\section{The Carlson--Goldman mode}

Close to its transition temperature a superconductor carries both a supercurrent and a current of thermally excited quasiparticles. If the two oscillate against each other, the metal stays neutral and a wave with $\omega=vk$ can propagate. The following problems derive its velocity and damping and show how it appears in the current of a tunnel junction.

The electron has charge $-e$ with $e>0$, and SI units are used. The metal has a parabolic band with mass $m$, electron density $n$ and Fermi velocity $v_F$. Its density of states per spin and volume, $N_0=3n/(2mv_F^2)$, is taken as constant near the Fermi level. Nonmagnetic impurities scatter elastically and isotropically with time $\tau$, so that the diffusion constant and the normal-state conductivity are
\begin{equation}
D=\tfrac13 v_F^2\tau,\qquad \sigma=\frac{ne^2\tau}{m}=2N_0e^2D .
\label{eq:cg-drude}
\end{equation}
Pairing is described by weak-coupling BCS mean-field theory with an isotropic gap, which near $T_c$ is
\begin{equation}
\Delta^2=\frac{8\pi^2}{7\zeta(3)}\,(k_BT_c)^2\left(1-\frac{T}{T_c}\right).
\label{eq:cg-gap}
\end{equation}
We work to leading order in $\Delta/k_BT\ll1$, so $T$ and $T_c$ are interchangeable in prefactors. Disturbances are small and vary as $e^{i(kx-\omega t)}$, with the currents and the electric field $\mathcal E$ along $x$. Their dynamics is that of a two-fluid model with three premises.

\begin{enumerate}
\item The wave is too slow to break pairs, it is slow compared with elastic scattering, and a quasiparticle diffuses much less than a wavelength during one period:
\begin{equation}
\hbar\omega\ll\Delta,\qquad \omega\tau\ll1,\qquad Dk^2\ll\omega .
\label{eq:cg-premises}
\end{equation}
\item The charge density is $\rho=\rho_s+\rho_n$. The condensate part $\rho_s$ is the change of charge at fixed quasiparticle occupation numbers and is transported by the supercurrent $j_s$. The part $\rho_n$ comes from changes of the occupation numbers and is transported by the normal current $j_n$. The two parts are not converted into each other: the inelastic collision time $\tau_E$ is long compared with both the period and the lifetime of the wave.
\item The quasiparticles conduct as the normal metal does, $j_n=\sigma\mathcal E-D\,\partial_x\rho$.
\end{enumerate}

\subsection*{Problem 1. The charge stored in the condensate}

The chemical potential of the condensate is shifted by $\delta\mu=-e\Phi$, which defines the potential $\Phi$. (a) Find the coefficient $C$ in $\rho_s=C\Phi$. (b) Show that the normal-state coefficient $2N_0e^2$ is recovered if the occupation numbers are allowed to reach equilibrium. (c) Evaluate $C$ near $T_c$.

\paragraph{Solution.}
(a) By Anderson's theorem, pairs form from time-reversed eigenstates of the impure metal, with the same $N_0$ and $\Delta$ as in the pure one. Let $\xi$ be the energy of such a state measured from the chemical potential, $E=\sqrt{\xi^2+\Delta^2}$ the quasiparticle energy and $f$ the quasiparticle occupation number. The BCS coherence factors $\frac12(1\pm\xi/E)$ give the probability of finding an electron in the state as
\begin{equation}
\frac12\left(1+\frac{\xi}{E}\right)f+\frac12\left(1-\frac{\xi}{E}\right)(1-f)
=\frac12\left[1-\frac{\xi}{E}\,(1-2f)\right].
\label{eq:cg-occupation}
\end{equation}
The shift replaces $\xi$ by $\xi-\delta\mu$ in the ratio $\xi/E$, while $1-2f$ keeps its original value $\tanh(E/2k_BT)$. A simultaneous change of $\Delta$ adds no charge in first order, because $\partial(\xi/E)/\partial\Delta$ is odd in $\xi$. Using $\partial(\xi/E)/\partial\xi=\Delta^2/E^3$ and summing over both spins, we find $\delta n=2N_0Z\,\delta\mu$. With $\rho_s=-e\,\delta n$ this gives
\begin{equation}
C=2N_0e^2Z,\qquad
Z=\int_{-\infty}^{\infty}d\xi\,\frac{\Delta^2}{2E^3}\tanh\frac{E}{2k_BT}.
\label{eq:cg-Z}
\end{equation}
The scattering time does not enter.

(b) If $f$ follows the Fermi function of the shifted energy, the derivative with respect to $\xi$ acts on the hyperbolic tangent as well. Then $Z$ is replaced by
\begin{equation}
Z+\int_{-\infty}^{\infty}d\xi\,\frac{\xi^2}{E^2}\left(-\frac{\partial f}{\partial E}\right)
=\frac12\left[\frac{\xi}{E}\tanh\frac{E}{2k_BT}\right]_{-\infty}^{\infty}=1 .
\end{equation}
Thus $Z$ is the fraction of the equilibrium charge response that needs no redistribution of quasiparticles.

(c) Put $\xi=\Delta u$ and $a=\Delta/2k_BT$. Then
\begin{equation}
\frac{Z}{a}=\int_{0}^{\infty}du\,\frac{\tanh\bigl(a\sqrt{1+u^2}\bigr)}{a\,(1+u^2)^{3/2}} .
\end{equation}
The integrand is bounded by $1/(1+u^2)$ and tends to this function as $a\to0$. By dominated convergence the integral tends to $\pi/2$, so that near $T_c$
\begin{equation}
Z=\frac{\pi\Delta}{4k_BT}.
\label{eq:cg-Znear}
\end{equation}
Since $Z\ll1$, a small condensate charge produces a large shift of the chemical potential. The gradient of this shift is the restoring force of the wave.

\subsection*{Problem 2. The inertia of the supercurrent}

The static, local superfluid density of a BCS superconductor with nonmagnetic impurities is given by the Abrikosov--Gor'kov sum
\begin{equation}
\frac{n_s}{n}=2\pi k_BT\sum_{l=0}^{\infty}
\frac{\Delta^2}{(w_l^2+\Delta^2)\bigl(\sqrt{w_l^2+\Delta^2}+\hbar/2\tau\bigr)},
\qquad w_l=(2l+1)\pi k_BT .
\label{eq:cg-AG}
\end{equation}
Take this value for the slow wave. Write the equation of motion of $j_s$, and evaluate $n_s$ near $T_c$ for arbitrary $\tau$ and in the clean and dirty limits.

\paragraph{Solution.}
The momentum $p_s$ per condensate electron changes with the gradient of the electrochemical potential, $\partial_tp_s=-e\mathcal E-\partial_x\delta\mu$. With $j_s=-en_sp_s/m$ this is the first London equation, including the chemical-potential term:
\begin{equation}
\Lambda\,\partial_tj_s=\mathcal E-\partial_x\Phi,\qquad \Lambda=\frac{m}{n_se^2}.
\label{eq:cg-london}
\end{equation}
To leading order $\Delta$ is dropped beside $w_l$ in the denominator of \eqref{eq:cg-AG}, which leaves
\begin{equation}
\frac{n_s}{n}=\frac{2\Delta^2}{\pi^2(k_BT)^2}\,S(r),\qquad
S(r)=\sum_{l=0}^{\infty}\frac{1}{(2l+1)^2(2l+1+r)},\qquad
r=\frac{\hbar}{2\pi k_BT\tau}.
\label{eq:cg-ns}
\end{equation}
For $p=2l+1$ we use the partial fractions
\begin{equation}
\frac{1}{p^2(p+r)}=\frac{1}{rp^2}-\frac{1}{r^2}\left(\frac1p-\frac1{p+r}\right)
\end{equation}
and the sum $\sum_l(2l+1)^{-2}=\pi^2/8$. In terms of the digamma function $\psi$,
\begin{equation}
S(r)=\frac{\pi^2}{8r}\,g(r),\qquad
g(r)=1-\frac{4}{\pi^2r}\left[\psi\Bigl(\frac{1+r}{2}\Bigr)-\psi\Bigl(\frac12\Bigr)\right].
\label{eq:cg-g}
\end{equation}
The bracket is positive and grows logarithmically at large $r$, so $g<1$, and $g\to1$ in the dirty limit $r\gg1$. In the clean limit $r\ll1$ the series gives directly its largest value, $S(0)=7\zeta(3)/8$. Hence
\begin{equation}
\frac{n_s}{n}=\frac{7\zeta(3)}{4\pi^2}\left(\frac{\Delta}{k_BT}\right)^2\quad(r\ll1),
\qquad
\frac{n_s}{n}=\frac{\pi\Delta^2\tau}{2\hbar k_BT}\quad(r\gg1).
\label{eq:cg-nslimits}
\end{equation}

\subsection*{Problem 3. Counterflow and the dispersion relation}

(a) Find the condition under which the normal current keeps the metal neutral. (b) Derive the dispersion relation under this condition, and identify the source of the damping. (c) Compare with a condensate that is not accompanied by a normal current.

\paragraph{Solution.}
(a) By the second premise the condensate charge obeys its own continuity equation,
\begin{equation}
C\,\partial_t\Phi+\partial_xj_s=0,
\label{eq:cg-cont}
\end{equation}
so that $\rho_s=kj_s/\omega$. Gauss's law gives $\rho=ik\epsilon_0\mathcal E$, and conservation of the total charge then requires $j_s+j_n-i\omega\epsilon_0\mathcal E=0$ for $k\neq0$. Inserting the normal current of the third premise, we obtain
\begin{equation}
j_s=-\left[\sigma+\epsilon_0(Dk^2-i\omega)\right]\mathcal E,\qquad
\frac{\rho}{\rho_s}=\frac{-i\omega\epsilon_0}{\sigma+\epsilon_0(Dk^2-i\omega)} .
\label{eq:cg-screen}
\end{equation}
For $\epsilon_0\omega\ll\sigma$, together with $Dk^2\ll\omega$, the net charge is a small fraction $\epsilon_0\omega/\sigma$ of the condensate charge. We adopt this condition and set
\begin{equation}
\rho_n=-\rho_s,\qquad j_n=\sigma\mathcal E=-j_s .
\label{eq:cg-neutral}
\end{equation}
The two fluids carry opposite charges and opposite currents.

(b) Substituting $\mathcal E=-j_s/\sigma$ in \eqref{eq:cg-london} gives
\begin{equation}
(\partial_t+\gamma)\,j_s=-\frac1\Lambda\,\partial_x\Phi,\qquad
\gamma=\frac{1}{\Lambda\sigma}=\frac{n_s}{n\tau}.
\label{eq:cg-gamma}
\end{equation}
Differentiate with respect to time and eliminate $\Phi$ with \eqref{eq:cg-cont}. The result is the damped wave equation $\partial_t^2j_s+\gamma\,\partial_tj_s=v^2\partial_x^2j_s$, with
\begin{equation}
v^2=\frac{1}{\Lambda C}=\frac{n_s}{n}\,\frac{v_F^2}{3Z}=\frac{\gamma D}{Z}.
\label{eq:cg-v}
\end{equation}
The last two forms follow from \eqref{eq:cg-drude} and \eqref{eq:cg-Z}. For a plane wave,
\begin{equation}
\omega^2+i\gamma\omega=v^2k^2,\qquad
\omega=-\frac{i\gamma}{2}\pm\sqrt{v^2k^2-\frac{\gamma^2}{4}} .
\label{eq:cg-disp}
\end{equation}
For $vk<\gamma/2$ both roots are imaginary and the disturbance decays without oscillating. For $vk\gg\gamma$ it propagates with $\omega=vk$, and its amplitude falls by the factor $e^{-\pi\gamma/\omega}$ in each period. This wave is the Carlson--Goldman mode.

To identify the loss, take real fields, multiply \eqref{eq:cg-london} by $j_s$ and \eqref{eq:cg-cont} by $\Phi$, and add:
\begin{equation}
\partial_t\left(\tfrac12\Lambda j_s^2+\tfrac12C\Phi^2\right)+\partial_x(\Phi j_s)
=j_s\mathcal E=-\frac{j_n^2}{\sigma}.
\end{equation}
Energy passes back and forth between the motion and the compression of the condensate, and it is lost as Joule heat of the normal counterflow. The field that drives this counterflow is $\mathcal E=\gamma\,\partial_x\Phi/(\gamma-i\omega)$. At $\omega\gg\gamma$ it is small compared with $\partial_x\Phi$, so the condensate is accelerated mainly by the gradient of its chemical potential.

(c) Without a normal current, $\sigma$ and $D$ drop out of \eqref{eq:cg-screen} and $\mathcal E=j_s/(i\omega\epsilon_0)$. Equations \eqref{eq:cg-london} and \eqref{eq:cg-cont} then give
\begin{equation}
\omega^2=\frac{1}{\epsilon_0\Lambda}+v^2k^2 .
\end{equation}
The frequency now tends to the plasma frequency of the condensate as $k\to0$. It is the screening by the quasiparticles that removes this term and leaves a linear dispersion.

\subsection*{Problem 4. Velocity and frequency window}

Find $v$ for arbitrary $\tau$ and in the clean and dirty limits. Determine the frequencies at which the mode is weakly damped and the premises \eqref{eq:cg-premises} are met.

\paragraph{Solution.}
Insert \eqref{eq:cg-Znear} and \eqref{eq:cg-ns} in \eqref{eq:cg-v}:
\begin{equation}
v^2=\frac{8}{3\pi^3}\,\frac{\Delta}{k_BT}\,v_F^2\,S(r)=\frac{2D\Delta}{\hbar}\,g(r).
\label{eq:cg-vgeneral}
\end{equation}
With $S(0)=7\zeta(3)/8$ the clean limit is
\begin{equation}
v^2=\frac{7\zeta(3)}{3\pi^3}\,\frac{\Delta}{k_BT}\,v_F^2\qquad(r\ll1),
\label{eq:cg-clean}
\end{equation}
and with $g\to1$ the dirty limit is
\begin{equation}
v^2=\frac{2D\Delta}{\hbar}\qquad(r\gg1).
\label{eq:cg-dirty}
\end{equation}
In both cases $v^2$ is linear in $\Delta$, because $1/\Lambda$ is proportional to $\Delta^2$ and $C$ to $\Delta$. By \eqref{eq:cg-gap} the velocity vanishes at the transition as $(1-T/T_c)^{1/4}$.

Weak damping requires $\omega\gg\gamma$. On the mode $k=\omega/v$, and the last form of \eqref{eq:cg-v} gives $Dk^2/\omega=Z\omega/\gamma$. The third inequality of \eqref{eq:cg-premises} therefore sets an upper limit, and the window is
\begin{equation}
\gamma\ll\omega\ll\frac{\gamma}{Z}.
\label{eq:cg-window}
\end{equation}
The other two inequalities then hold as well. Indeed $\gamma/Z=v^2/D=2\Delta g/\hbar$ is less than $2\Delta/\hbar$, and $\gamma\tau/Z=n_s/(nZ)$ is at most $7\zeta(3)\Delta/(\pi^3k_BT)$, which is small.

The edges of the window are in the ratio $1/Z=4k_BT/\pi\Delta$ for any $\tau$, so the window is wide when $\Delta\ll k_BT$. In the dirty limit \eqref{eq:cg-nslimits} gives $\hbar\gamma=\pi\Delta^2/2k_BT$, and the upper edge is $2\Delta/\hbar$. Dropping the factor 2 in the strong inequality, we have
\begin{equation}
\frac{\pi\Delta^2}{2k_BT}\ll\hbar\omega\ll\Delta .
\label{eq:cg-dirtywindow}
\end{equation}
In the clean limit the same window reads
\begin{equation}
\frac{7\zeta(3)}{4\pi^2}\left(\frac{\Delta}{k_BT}\right)^2\ll\omega\tau\ll
\frac{7\zeta(3)}{\pi^3}\,\frac{\Delta}{k_BT}.
\end{equation}

\subsection*{Problem 5. Driving the mode through a tunnel barrier}

A film of thickness $d$, just below its $T_c$, is separated by a barrier of thickness $b$ from a thick superconductor with a much higher transition temperature and penetration depth $\lambda'$. This counter-electrode is an equipotential at voltage $V$ relative to the mean potential of the film. A magnetic field $B$ lies in the plane of the junction, perpendicular to $x$, and penetrates the film uniformly. The Josephson current density into the film is $j_c\sin\varphi$.

Find the time-averaged pair current to order $j_c^2$ at fixed gap magnitude, that is, the contribution of the phase part of the pair-field susceptibility. Take the film to be neutral and the disturbance to be uniform across its thickness. Leave out the displacement current through the barrier and the magnetic field of the oscillating currents.

\paragraph{Solution.}
By the Josephson relations the unperturbed phase difference is $\theta=\omega t-kx$, with
\begin{equation}
\omega=\frac{2eV}{\hbar},\qquad k=\frac{2eBL}{\hbar},\qquad L=\frac d2+b+\lambda' .
\label{eq:cg-josephson}
\end{equation}
The magnetic thickness $L$ extends from the midplane of the film to one penetration depth inside the counter-electrode, and the direction of $B$ is chosen to make $k$ positive. The counter-electrode thus applies a pair field whose frequency is set by the voltage and whose wave number is set by the magnetic field.

The tunnelling pairs feed charge into the condensate at the rate $s=(j_c/d)\sin\theta$ per volume. The film responds with an oscillating electrochemical potential $U$, defined by $-\partial_xU=\mathcal E-\partial_x\Phi$. For complex amplitudes the London equation, the condensate balance and neutrality become
\begin{equation}
-i\omega\Lambda j_s=\mathcal E-ik\Phi=-ikU,\qquad
-i\omega C\Phi+ikj_s=s,\qquad
ik(j_s+\sigma\mathcal E)=s .
\end{equation}
Write $\Omega=vk$, solve the last two equations for $\Phi$ and $\mathcal E$, and insert them in the first. This gives $-\omega^2\,ikj_s=(s-ikj_s)(\Omega^2-i\gamma\omega)$. Since $U=\omega\Lambda j_s/k$, the response is $U=\mathcal Rs$ with
\begin{equation}
\mathcal R=\mathcal R'+i\mathcal R''=-\frac{i\omega\Lambda}{k^2}\,
\frac{\Omega^2-i\gamma\omega}{\Omega^2-\omega^2-i\gamma\omega}.
\label{eq:cg-R}
\end{equation}
Its poles are the roots \eqref{eq:cg-disp}. Using $\Lambda\gamma=1/\sigma$, we find for its real part
\begin{equation}
\mathcal R'=\frac{1}{\sigma k^2}\,\frac{\omega^4}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}.
\end{equation}

Because $\sin\theta=\mathrm{Re}\,(ie^{-i\theta})$, the real potential is $U=(j_c/d)(\mathcal R'\sin\theta-\mathcal R''\cos\theta)$. It modulates the phase difference $\varphi=\theta+\delta\varphi$ through $\hbar\,\partial_t\varphi=2e(V-U)$, whence
\begin{equation}
\delta\varphi=\frac{2ej_c}{\hbar\omega d}\left(\mathcal R'\cos\theta+\mathcal R''\sin\theta\right).
\label{eq:cg-dphi}
\end{equation}
For $|\delta\varphi|\ll1$ we expand $\sin\varphi=\sin\theta+\delta\varphi\cos\theta$. The average over a period is
\begin{equation}
\bar\jmath=\frac{ej_c^2}{\hbar\omega d}\,\mathcal R'
=\frac{ej_c^2}{\hbar d\sigma k^2}\,\frac{\omega^3}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}.
\label{eq:cg-current}
\end{equation}
At fixed $B$ its derivative with respect to $\omega$ vanishes where $\omega^4+(2\Omega^2-\gamma^2)\omega^2-3\Omega^4=0$. The maximum therefore lies at
\begin{equation}
\omega_p^2=\frac{\gamma^2}{2}-\Omega^2+\sqrt{\left(\Omega^2-\frac{\gamma^2}{2}\right)^2+3\Omega^4},
\qquad
\omega_p=\Omega\left(1+\frac{\gamma^2}{8\Omega^2}+\dots\right).
\label{eq:cg-peak}
\end{equation}
For $\gamma\ll\Omega$ the last fraction in \eqref{eq:cg-current} reduces near the maximum to the Lorentzian $\Omega/[4(\omega-\Omega)^2+\gamma^2]$, whose full width at half maximum is $\gamma$. In this limit the peak has position and width
\begin{equation}
V_0=\frac{\hbar\Omega}{2e}=vBL,\qquad \delta V=\frac{\hbar\gamma}{2e}.
\label{eq:cg-V0}
\end{equation}
The slope of the peak voltage against the field gives the velocity of the mode, and the width gives its damping.

\subsection*{Problem 6. A granular aluminium film}

Model a granular aluminium film as a homogeneous dirty superconductor, with grains much smaller than the wavelength and with the scattering at their boundaries included in $D$. The following parameters are assumed, so the results are those of the model: $T_c=2$~K, $D=10$~cm$^2$/s, $v_F=2000$~km/s with the free-electron mass, $\tau_E=20$~ns and $d=20$~nm. For the junction assume $L=100$~nm and $j_c=100$~A/m$^2$. The film is held at $1-T/T_c=0.0002$ in a field $B=2$~mT.

(a) Find the velocity and the frequency window. (b) Find the position, width and height of the tunnelling peak. (c) Evaluate the small parameters of the derivation. (d) How far below $T_c$ does the ratio of the window edges fall to 10?

\paragraph{Solution.}
(a) Equation \eqref{eq:cg-gap} gives $\Delta=7.47\,\mu$eV, so that $\Delta/k_BT=0.0433$ and $Z=0.0340$. The scattering time is $\tau=3D/v_F^2=7.50 \times 10^{-16}$~s. This gives $r=810$ and $g(r)=0.996$, which differs from unity by less than one percent, and we use the dirty-limit formulas. From \eqref{eq:cg-dirty},
\begin{equation}
v=\sqrt{\frac{2D\Delta}{\hbar}}=4.76\ \mathrm{km/s}.
\end{equation}
The window \eqref{eq:cg-window} extends from $\gamma=0.772$~ns$^{-1}$ to $2\Delta/\hbar=22.7$~ns$^{-1}$.

(b) By \eqref{eq:cg-josephson} the field selects the wavelength $2\pi/k=10.3\,\mu$m. The mode frequency is then $\Omega=vk=2.89$~ns$^{-1}$, which lies inside the window. Equation \eqref{eq:cg-V0} gives
\begin{equation}
V_0=0.953\ \mu\mathrm V,\qquad \delta V=0.254\ \mu\mathrm V .
\end{equation}
The maximum of the full line shape, from \eqref{eq:cg-peak}, is at $V_p=\hbar\omega_p/2e=0.961\,\mu$V. Taking $V_p/BL$ for the velocity therefore overestimates $v$ by $0.90$ percent. The electron density $n=(mv_F/\hbar)^3/3\pi^2$ gives $\sigma=3.68 \times 10^{6}$~S/m, and \eqref{eq:cg-current} yields a peak height $\bar\jmath=2.73$~A/m$^2$.

The voltage $V$ is varied in the figure, which shows the pair current \eqref{eq:cg-current} of the model junction at $1-T/T_c=0.0002$ in fields of 1.5, 2 and 2.5~mT. The peak stays close to $vBL$ as the field grows, its width hardly changes, and its height falls roughly as $1/B$. The Lorentzian of the weak-damping limit, drawn for $B=2$~mT, describes the top of the peak well, but lies above the full curve for $V<V_0$ and below it for $V>V_0$.

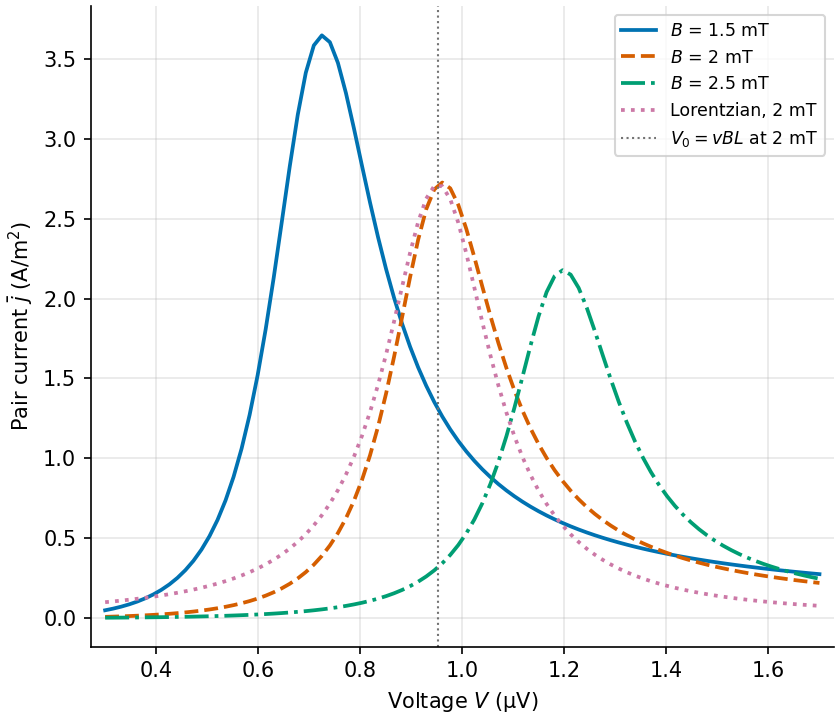

(c) The three ratios that place the mode in its window are
\begin{equation}
\frac{\gamma}{\Omega}=0.27,\qquad
\frac{\hbar\Omega}{\Delta}=0.26,\qquad
\frac{Dk^2}{\Omega}=0.13.
\end{equation}
Each is below $1/3$. The conditions on elastic scattering, on the neutrality of the bulk metal in Problem 3 and on inelastic scattering involve
\begin{equation}
\Omega\tau=2.2 \times 10^{-6},\qquad
\frac{\epsilon_0\Omega}{\sigma}=7.0 \times 10^{-9},\qquad
\frac{1}{\gamma\tau_E}=0.065,
\end{equation}
and the amplitude of the phase modulation \eqref{eq:cg-dphi} at the peak is $0.056$. These four numbers are below $1/10$. The neutrality of the film in the junction is a separate premise, made in Problem 5 and used for the peak in (b).

The penetration depth of the film is $\sqrt{\Lambda/\mu_0}=16.7\,\mu$m, and its Ginzburg--Landau coherence length is $\xi_{\mathrm{GL}}=[\pi\hbar D/8k_B(T_c-T)]^{1/2}=2.74\,\mu$m. Both exceed $d$ more than a hundredfold. For such a thin film Ginzburg--Landau theory gives a relative reduction of $\Delta^2$ by the parallel field of $(2eBd\,\xi_{\mathrm{GL}}/\hbar)^2/12=0.0092$, so the zero-field gap used in (a) is changed by less than one percent.

(d) Setting $Z=1/10$ in \eqref{eq:cg-Znear} and using \eqref{eq:cg-gap}, we find
\begin{equation}
1-\frac{T}{T_c}=\frac{7\zeta(3)}{8\pi^2}\left(\frac{2}{5\pi}\right)^2=0.00173.
\end{equation}
This is $3.46$~mK below the transition of the model film, where the velocity is $8.17$~km/s. 